# McMillan tunnelling model of the proximity effect

## Statement

A superconducting film S and a normal film N, of thicknesses $d_S$ and $d_N$, exchange electrons through a tunnel barrier of area $A$. Let $N_S$ and $N_N$ be the densities of states at the Fermi level per spin and volume. Energies $E$ are measured from the Fermi level, and $k$ is Boltzmann's constant. Under premises 1–5 below, the gap functions of the films obey

$$
\Delta_N(E)=\frac{\Delta_N^{\rm ph}+\Gamma_N\,\Delta_S(E)/\sqrt{\Delta_S^2(E)-E^2}}{1+\Gamma_N/\sqrt{\Delta_S^2(E)-E^2}},\qquad
\Delta_S(E)=\frac{\Delta_S^{\rm ph}+\Gamma_S\,\Delta_N(E)/\sqrt{\Delta_N^2(E)-E^2}}{1+\Gamma_S/\sqrt{\Delta_N^2(E)-E^2}}, \tag{1}
$$

$$
\Gamma_N N_N d_N=\Gamma_S N_S d_S. \tag{2}
$$

Here $\Delta_j^{\rm ph}$ is the pair potential made by the attraction inside film $j$, and $\Gamma_j$ is an energy that measures the escape from film $j$. Two results follow when N has no attraction of its own, $V_N=0$.

**Induced gap.** In the limit $N_Nd_N/(N_Sd_S)\to0$ at fixed $\Gamma_N$, the gap function of S becomes a constant $\Delta$, and the spectrum of N has a gap $E_g$ given by

$$
E_g\sqrt{\frac{\Delta+E_g}{\Delta-E_g}}=\Gamma_N,\qquad E_g=\Gamma_N-\frac{\Gamma_N^2}{\Delta}+O(\Gamma_N^3/\Delta^2). \tag{3}
$$

**Transition temperature.** With $\Gamma=\Gamma_S+\Gamma_N$, the digamma function $\psi$, and $T_{cS}$ the transition temperature of the S film alone,

$$
\ln\frac{T_{cS}}{T_c}=\frac{\Gamma_S}{\Gamma}\left[\psi\!\left(\frac12+\frac{\Gamma}{2\pi kT_c}\right)-\psi\!\left(\frac12\right)\right]. \tag{4}
$$

## Premises and conventions

1. Each film is uniform across its thickness, so one gap function describes it. Its density of states is constant near the Fermi level.
2. Tunnelling conserves spin and respects time reversal. The matrix elements $t_{pq}$ between states $p$ of N and $q$ of S have random phases and a mean square $t^2$ independent of $p$ and $q$. A partly oxidised interface enters through this mean.
3. Tunnelling is treated by the second-order self-energy, in which the Green function of the other film is the full one.
4. The attraction is of weak-coupling BCS form, $-V_j$ per unit volume, with a cutoff energy $\omega_c$ much larger than $kT$ and $\Gamma$. Phonon renormalisation of the normal-state energies is omitted.
5. The pair potentials are real, without a phase difference between the films.

The Nambu spinor is $\Psi_p=(c_{p\uparrow},c^\dagger_{\bar p\downarrow})^T$, where $\bar p$ is the time-reversed partner of $p$. The Pauli matrices are $\tau_i$, and a film alone has the Hamiltonian matrix $\xi\tau_3+\Delta^{\rm ph}\tau_1$. The Matsubara energies are $\omega_n=(2n+1)\pi kT$; the index is dropped where it is not needed.

## Proof of the gap equations

**Tunnel term.** Time reversal gives $t_{\bar p\bar q}=t_{pq}^*$. Reordering the spin-down operators gives the hole component a minus sign, so that

$$
H_T=\sum_{pq}t_{pq}\Psi_p^\dagger\tau_3\Psi_q+\text{h.c.}
$$

The random phases remove self-energy terms between different states of N. What remains is

$$
\Sigma_N(i\omega)=t^2\sum_q\tau_3G_S(q,i\omega)\tau_3 .
$$

**Green function of S.** Write its inverse as $G_S^{-1}=i\omega Z_S-\xi\tau_3-Z_S\Delta_S\tau_1$ with $Z_S>0$. This form is confirmed below. Since the Pauli matrices anticommute,

$$
G_S=-\frac{i\omega Z_S+\xi\tau_3+Z_S\Delta_S\tau_1}{\xi^2+Z_S^2(\omega^2+\Delta_S^2)} .
$$

The sum over $q$ is $N_SAd_S\int d\xi$. The term in $\xi\tau_3$ is odd and vanishes. The others follow from $\int_{-\infty}^{\infty}d\xi/(\xi^2+a^2)=\pi/a$, and $Z_S$ cancels:

$$
\int_{-\infty}^{\infty} G_S\,d\xi=-\pi\,\frac{i\omega+\Delta_S\tau_1}{\sqrt{\omega^2+\Delta_S^2}} .
$$

**Self-energy.** Because $\tau_3\tau_1\tau_3=-\tau_1$,

$$
\Sigma_N=-\Gamma_N\frac{i\omega-\Delta_S\tau_1}{\sqrt{\omega^2+\Delta_S^2}},\qquad \Gamma_N=\pi t^2N_SAd_S. \tag{5}
$$

**Dyson equation.** Subtracting $\Sigma_N$ from the inverse Green function of N alone gives

$$
G_N^{-1}=i\omega\left(1+\frac{\Gamma_N}{\sqrt{\omega^2+\Delta_S^2}}\right)-\xi\tau_3-\left(\Delta_N^{\rm ph}+\frac{\Gamma_N\Delta_S}{\sqrt{\omega^2+\Delta_S^2}}\right)\tau_1 .
$$

This has the assumed form, with the first bracket as $Z_N$ and the second as $Z_N\Delta_N$. Their ratio is $\Delta_N$. The same steps with N and S exchanged give $\Delta_S$, with $\Gamma_S=\pi t^2N_NAd_N$. The two expressions for $\Gamma_j$ prove (2).

The continuation $i\omega\to E+i0$ from $\omega>0$ replaces $\omega^2$ by $-E^2$ and proves (1). For a real gap function $\Delta_j$ and $E>0$, the root $\sqrt{\Delta_j^2-E^2}$ is positive for $E<|\Delta_j|$ and equals $-i\sqrt{E^2-\Delta_j^2}$ for $E>|\Delta_j|$.

## Proof of the induced gap

By (2), $\Gamma_S/\Gamma_N=N_Nd_N/(N_Sd_S)\to0$. The second equation of (1) then gives $\Delta_S(E)\to\Delta_S^{\rm ph}=\Delta$ at each energy where $\Delta_N^2(E)\ne E^2$. With $\Delta_N^{\rm ph}=0$ the first becomes

$$
\Delta_N(E)=\frac{\Gamma_N\Delta}{\sqrt{\Delta^2-E^2}+\Gamma_N}.
$$

The density of states of N relative to its normal value is $-\pi^{-1}\,{\rm Im}\int (G_N)_{11}\,d\xi={\rm Im}\,[E/\sqrt{\Delta_N^2-E^2}]$. For $0<E<\Delta$ the function $\Delta_N(E)$ is real and positive, so the density vanishes when $\Delta_N(E)>E$ and is positive when $\Delta_N(E)<E$. The condition $\Delta_N(E)>E$ reads

$$
\Gamma_N(\Delta-E)>E\sqrt{\Delta^2-E^2}\quad\Longleftrightarrow\quad \Gamma_N>E\sqrt{\frac{\Delta+E}{\Delta-E}} .
$$

The last expression rises monotonically from 0 to infinity on $0<E<\Delta$. There is therefore one edge $E_g$, and it obeys the first part of (3). Expanding the root gives $\Gamma_N=E_g+E_g^2/\Delta+O(E_g^3/\Delta^2)$. Inversion gives the second part. Hence $E_g\to\Gamma_N$ to leading order for $\Gamma_N\ll\Delta$.

The inversion of the edge condition is plotted here as $E_g/\Delta$ against $\Gamma_N/\Delta$, with the full root of (3) beside its first- and second-order forms, for $V_N=0$ and $\Gamma_S/\Gamma_N\to0$. The three curves merge at weak coupling; further out the first order lies above the full root and the second order below it. At $\Gamma_N=\Delta$ the full root gives $E_g=$ 0.544 $\Delta$, while the second-order form has fallen back to zero.

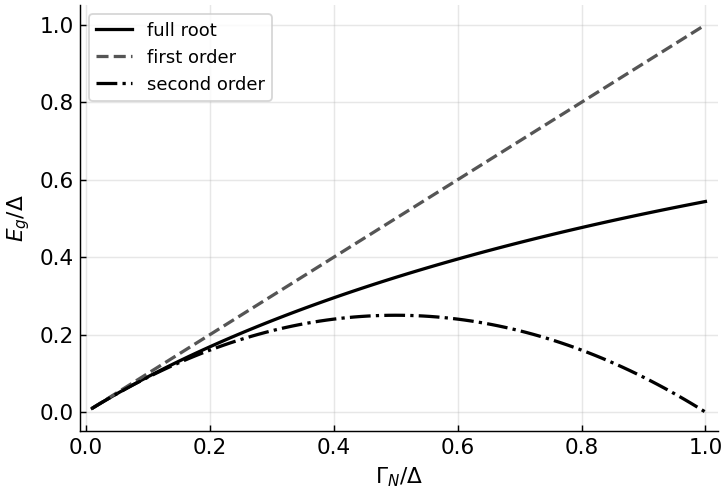

## Proof of the transition temperature

**Linear equations.** At $T_c$ the gap functions are infinitesimal, so $\sqrt{\omega^2+\Delta_j^2}\to|\omega|$. For $\omega>0$ and $\Delta_N^{\rm ph}=0$, the Matsubara form of (1) becomes

$$
(\omega+\Gamma_N)\Delta_N=\Gamma_N\Delta_S,\qquad(\omega+\Gamma_S)\Delta_S=\omega\Delta_S^{\rm ph}+\Gamma_S\Delta_N .
$$

Inserting $\Delta_N$ from the first into the second and using $(\omega+\Gamma_S)(\omega+\Gamma_N)-\Gamma_S\Gamma_N=\omega(\omega+\Gamma)$,

$$
\Delta_S(i\omega)=\Delta_S^{\rm ph}\,\frac{\omega+\Gamma_N}{\omega+\Gamma}. \tag{6}
$$

**Pair potential.** The mean-field condition is $\Delta_S^{\rm ph}=-V_SkT\sum_n N_S\int d\xi\,(G_S)_{12}$. With the integral found above and $\lambda=N_SV_S$, its linear form is

$$
\Delta_S^{\rm ph}=2\pi kT_c\,\lambda\sum_{0<\omega_n<\omega_c}\frac{\Delta_S(i\omega_n)}{\omega_n},
$$

where the factor 2 accounts for negative $\omega_n$. Insert (6) and split the fraction:

$$
\frac1\lambda=2\pi kT_c\sum_{0<\omega_n<\omega_c}\left[\frac1{\omega_n}-\frac{\Gamma_S}{\omega_n(\omega_n+\Gamma)}\right]. \tag{7}
$$

**First sum.** Let $M=\omega_c/(2\pi kT_c)$ be the number of terms. Since $2\pi kT_c/\omega_n=1/(n+\frac12)$, the first sum equals $\psi(M+\frac12)-\psi(\frac12)$, which tends to $\ln M-\psi(\frac12)$ for large $M$. For the S film alone, $\Gamma_S=0$, and (7) gives $1/\lambda=\ln[\omega_c/(2\pi kT_{cS})]-\psi(\frac12)$. Subtracting the two conditions eliminates $\lambda$ and $\omega_c$:

$$
\ln\frac{T_{cS}}{T_c}=2\pi kT_c\sum_{n=0}^{\infty}\frac{\Gamma_S}{\omega_n(\omega_n+\Gamma)} .
$$

The sum converges, so its upper limit was moved to infinity under premise 4.

**Second sum.** Put $x=\Gamma/(2\pi kT_c)$. Partial fractions and the series of the digamma function give

$$
\frac{\Gamma_S}{\Gamma}\sum_{n=0}^\infty\left[\frac1{n+\frac12}-\frac1{n+\frac12+x}\right]=\frac{\Gamma_S}{\Gamma}\left[\psi\!\left(\tfrac12+x\right)-\psi\!\left(\tfrac12\right)\right],
$$

which is (4).

**One solution.** Let $f(T)$ be the left side minus the right side of (4), with $T$ in place of $T_c$ and $x=\Gamma/(2\pi kT)$. Then

$$
\frac{df}{d\ln T}=-1+\frac{\Gamma_S}{\Gamma}\,x\,\psi'\!\left(\tfrac12+x\right).
$$

Convexity of $1/y^2$ gives $\psi'(\frac12+x)=\sum_n(n+\frac12+x)^{-2}<\int_x^\infty dy/y^2=1/x$. As $\Gamma_S<\Gamma$, $f$ falls strictly. It runs from $+\infty$ at $T\to0$, where the bracket grows as $\ln(1/T)$ with the smaller weight $\Gamma_S/\Gamma$, to $-\infty$ at $T\to\infty$. Equation (4) thus has one solution, and $0<T_c<T_{cS}$ because the bracket is positive.

**Weak coupling.** For $\Gamma\ll2\pi kT_c$, $\psi'(\frac12)=\pi^2/2$ reduces (4) to $T_{cS}-T_c=\pi\Gamma_S/(4k)$ at first order.

## Coupling from the interface resistance

In the normal state, the golden rule gives each electron of N the escape rate $(2\pi/\hbar)t^2N_SAd_S=2\Gamma_N/\hbar$. A small voltage $U$ opens $2N_NAd_N\,eU$ states, counting both spins. The current is therefore $4e^2N_NAd_N\Gamma_NU/\hbar$. With $\rho$ the interface resistance times the area $A$,

$$
\Gamma_N=\frac{\hbar}{4e^2\rho N_Nd_N},\qquad \Gamma_S=\frac{\hbar}{4e^2\rho N_Sd_S}. \tag{8}
$$

Thickening S at fixed $\rho$ lowers $\Gamma_S$ and leaves $\Gamma_N$ unchanged.

## Numerical illustration

Consider a model sandwich laid out as a Pb film (S) on a Cu film (N) with a partly oxidised interface. The thicknesses are given; the electronic parameters are assumed, as is $V_N=0$. The results belong to this model.

| Quantity | Value | Status |
|---|---|---|
| $d_S$ | 40 nm | given |
| $d_N$ | 20 nm | given |
| $N_S$ | 8 eV⁻¹ nm⁻³ per spin | assumed |
| $N_N$ | 10 eV⁻¹ nm⁻³ per spin | assumed |
| $\rho$ | 20000 Ω nm² | assumed |
| $T_{cS}$ | 7 K | assumed |

Equation (8) gives $\Gamma_N=$ 0.257 meV and $\Gamma_S=$ 0.160 meV, so $\Gamma=$ 0.417 meV. The root of (4) is

$$T_c= 5.67\ \text{K},$$

which lies 1.33 K below $T_{cS}$.

For the induced gap, let S become thick at unchanged $\rho$, so that $\Gamma_S\to0$. The weak-coupling BCS relation at zero temperature, $\Delta=\pi e^{-\gamma}kT_{cS}$ with Euler's constant $\gamma$, gives $\Delta=$ 1.06 meV. The first part of (3) then yields $E_g=$ 0.210 meV, which is below $\Gamma_N$ because the square root in (3) exceeds 1.